Grey-pixel edge placement error: the one-pixel model

When the blur is much wider than the pixel, a grey pixel of width p and dose fraction f moves a written edge by about f·p. One boundary pixel is enough to find the deviation from this linear rule.

Model and conventions

The edge is straight and parallel to the pixel rows, so the problem is one-dimensional. Before blur, the dose is 1 for x < 0, f for 0 < x < p and 0 for x > p, with 0 < f < 1. The blur is Gaussian with rms width σ along x. There is no background dose, and the edge lies where the blurred dose is 1/2. The placement error is e = x − f·p; negative e means that the edge lies closer to the fully exposed side than f·p.

Closed-form solution

The unblurred profile is a sum of two steps: one of height 1 − f at x = 0 and one of height f at x = p. With E(z) = erf(z/(√2 σ)), the blurred dose is

D(x) = 1/2 + [f E(p − x) − (1 − f) E(x)]/2.

D falls strictly with x, so there is one edge. Setting D = 1/2 gives

(1 − f) E(x) = f E(p − x),
f = E(x) / [E(x) + E(p − x)].

This is the dose fraction that puts the edge at a chosen x between 0 and p, for any σ. The error follows as e = x − f·p. At x = p/2 the formula gives f = 1/2 and e = 0.

General statement for σ ≫ p

Expand E(z) = √(2/π) (z/σ) [1 − z²/(6σ²) + …] in the edge condition:

x − f·p = [(1 − f) x³ − f (p − x)³]/(6σ²) + O(p⁵/σ⁴).

Putting x = f·p on the right gives the leading error:

e ≈ −p³ f(1 − f)(1 − 2f)/(6σ²).

Its magnitude peaks where 1 − 6f + 6f² = 0, at f = (1 ± 1/√3)/2. The peak is p³/(36√3 σ²) = 0.0160 p³/σ².

Numbers

Take a mask writer with p = 10 nm and ask for an edge at x = 1 nm. The leading error is evaluated at the same f as the closed-form error.

σ (nm) | f | closed-form e (nm) | leading e (nm)
10 | 0.1119 | −0.119 | −0.129
20 | 0.1030 | −0.0300 | −0.0306
40 | 0.1007 | −0.00750 | −0.00754

The relative difference between the two errors shrinks from each row to the next, as the expansion in p/σ requires.

Worst grey level at σ = 10 nm

Here σ equals p, so the condition σ ≫ p is not met and the closed form decides. Minimising e over 0 < x < p/2 gives e = −0.157 nm at f = 0.224. The leading formula gives a peak magnitude of 0.160 nm at f = 0.211, so it slightly overstates the worst error in this model.

The comparison of the leading formula with the closed form is shown over all grey levels by plotting e against f for p = 10 nm, at σ = 10 nm and σ = 20 nm. At the smaller σ the leading curve reaches its minimum at a lower f and runs slightly deeper there; at the larger σ the two curves nearly coincide.

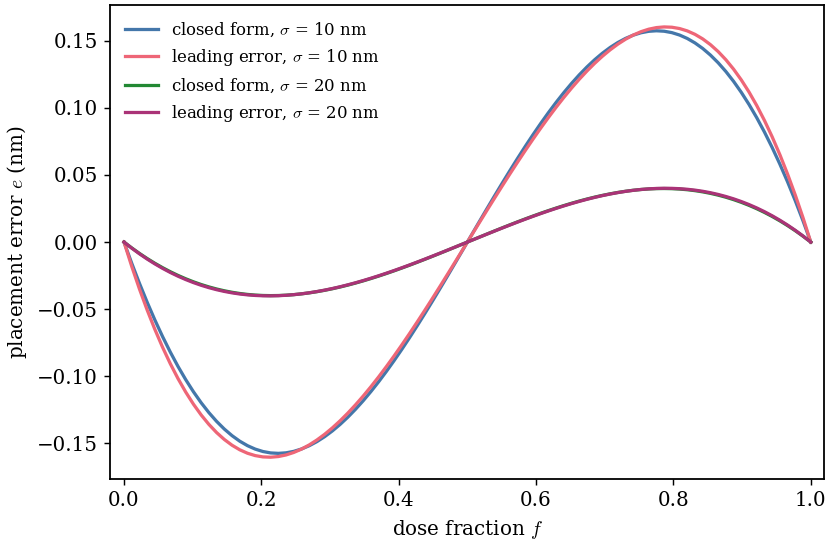

Exchanging f with 1 − f and x with p − x leaves the edge condition unchanged and reverses the sign of e. A positive error of the same size therefore occurs at f = 0.776.

Using the result

To place an edge at x without this error, set the grey level from f = E(x)/[E(x) + E(p − x)] instead of f = x/p. Under the premises above, the half-dose edge then lies at x.